ALIASING OF RADIAL THIRD-ORDER DISTORTION INTO WAFER MAGNIFICATION

Premises and conventions
– Position vector 𝐫 from the wafer centre, r = |𝐫|, sampled disc 0 ≤ r ≤ R.
– Displacement 𝐮 = actual minus intended position. True field: 𝐮 = c r² 𝐫, with c a real constant. c > 0 points outward.
– Model: magnification only, 𝐮_fit = m 𝐫. m > 0 is expansion.
– Sample: dense, with the same number of sites per unit area everywhere. All sites have equal weight, and there is no measurement noise.
– Fit: least squares. Minimise S(m) = ⟨|𝐮 − m𝐫|²⟩ = ⟨(c r³ − m r)²⟩, where ⟨ ⟩ is the mean over sites.
– Rms vector residual = √S.

Setting up the minimum
dS/dm = −2⟨r(c r³ − m r)⟩ = 0, hence

m = c ⟨r⁴⟩ / ⟨r²⟩.

S is quadratic in m with positive leading coefficient ⟨r²⟩, so this is the minimum.

1. WRONG ATTEMPT (contains an error; its results are false)

(a) The averaged quantities depend on r alone, so average over r:
  ⟨f⟩ = (1/R) ∫₀ᴿ f(r) dr.
(b) ⟨r²⟩ = R²/3, ⟨r⁴⟩ = R⁴/5, ⟨r⁶⟩ = R⁶/7.
(c) m = c (R⁴/5)/(R²/3) = (3/5) c R².
(d) S = c²⟨r⁶⟩ − m²⟨r²⟩ = c²R⁶ (1/7 − 3/25) = (4/175) c²R⁶.
(e) Rms residual = 2|c|R³/(5√7).

Wrong answer: m = (3/5) c R², rms = 2|c|R³/(5√7).

2. SYMPTOM

Subtract the fitted field from the data and fit magnification again. A least-squares residual must return zero, because dS/dm = 0 says ⟨𝐫·(𝐮 − m𝐫)⟩ = 0.

Test this on the actual sites. Their density per unit area is constant, so the site mean is the integral over the disc divided by πR². With m = (3/5) c R²:

⟨𝐫·(𝐮 − m𝐫)⟩ = (1/πR²) ∫₀ᴿ (c r⁴ − (3/5) c R² r²) 2πr dr
 = c R⁴ (1/3 − 3/10) = c R⁴/30.

This is nonzero for c ≠ 0. Dividing by the site mean of r², which is R²/2, the second fit returns a further magnification c R²/15. The first fit was not the minimum.

3. FAULTY LINE

Line (a). The weight dr gives equal numbers of sites to rings of equal width. It would put half of the sites inside r = R/2. A uniform sample puts one quarter there, since that disc has one quarter of the area.

Because the averaged quantities depend on r alone, the angular integral gives a factor 2π. The factor r of the area element r dr dθ remains in the radial integral.

4. MENDED DERIVATION

(a′) Fraction of sites between r and r + dr: 2πr dr/(πR²) = 2r dr/R². Hence
  ⟨f⟩ = (2/R²) ∫₀ᴿ f(r) r dr.
(b′) ⟨rⁿ⟩ = 2Rⁿ/(n + 2), so
  ⟨r²⟩ = R²/2, ⟨r⁴⟩ = R⁴/3, ⟨r⁶⟩ = R⁶/4.
(c′) m = c (R⁴/3)/(R²/2) = (2/3) c R².
(d′) S = c²⟨r⁶⟩ − m²⟨r²⟩ = c²R⁶ (1/4 − 2/9) = c²R⁶/36.
(e′) Rms residual = |c|R³/6.

RESULT: m = (2/3) c R², rms vector residual = |c|R³/6.

Repeat the test of section 2:
⟨𝐫·(𝐮 − m𝐫)⟩ = c R⁴/3 − (2/3) c R² · R²/2 = 0.
The second fit returns zero.

Residual field: c (r² − 2R²/3) 𝐫. For c > 0 it points inward for 0 < r < R√(2/3) and outward beyond. At the edge its size is |c|R³/3.

5. SIZE OF THE ERROR: 3D NAND MODEL WAFER

Model: a wafer of diameter 300 mm with a thick oxide-nitride stack, sampled to its full radius R = 150 mm. Its distortion is assumed to be purely c r² 𝐫, with an assumed outward edge displacement cR³ = 30 nm. Then c = 8.89 × 10⁻⁶ nm/mm³. Magnification is given in nm/mm, which equals ppm.

Quantity | wrong attempt | correct
m (nm/mm) | 0.120 | 0.133
Fitted edge displacement mR (nm) | 18 | 20
Stated rms residual (nm) | 4.54 | 5

Error in m: (3/5 − 2/3) c R² = −c R²/15, or −0.0133 nm/mm. The wrong value is low by one tenth of the correct one. At the wafer edge the fitted displacement is short by cR³/15 = 2 nm.

The stated residual is false too. Removing (3/5) c R² 𝐫 from the uniform sample leaves

S = c²R⁶ (1/4 − 2/5 + 9/50) = (3/100) c²R⁶,

an rms of √3|c|R³/10 = 5.20 nm. The wrong attempt promises 4.54 nm, which lies below the minimum of 5 nm that any magnification can reach on this sample.

Magnification m is varied for the model wafer, with R = 150 mm and cR³ = 30 nm held fixed, and the rms residual is plotted for the uniform sample and for the false weight dr/R. Each curve has its minimum at its own fitted m, and the false minimum lies to the left of the correct one and below it. At the wrong m = 0.120 nm/mm the uniform sample gives 5.20 nm, not the promised 4.54 nm.

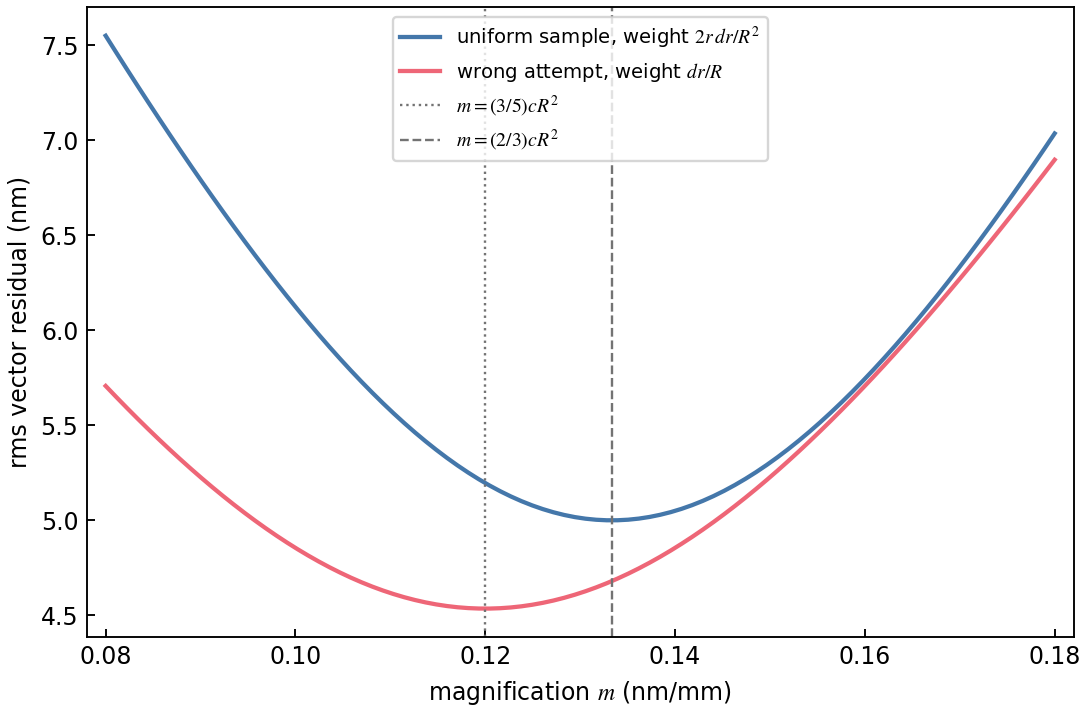

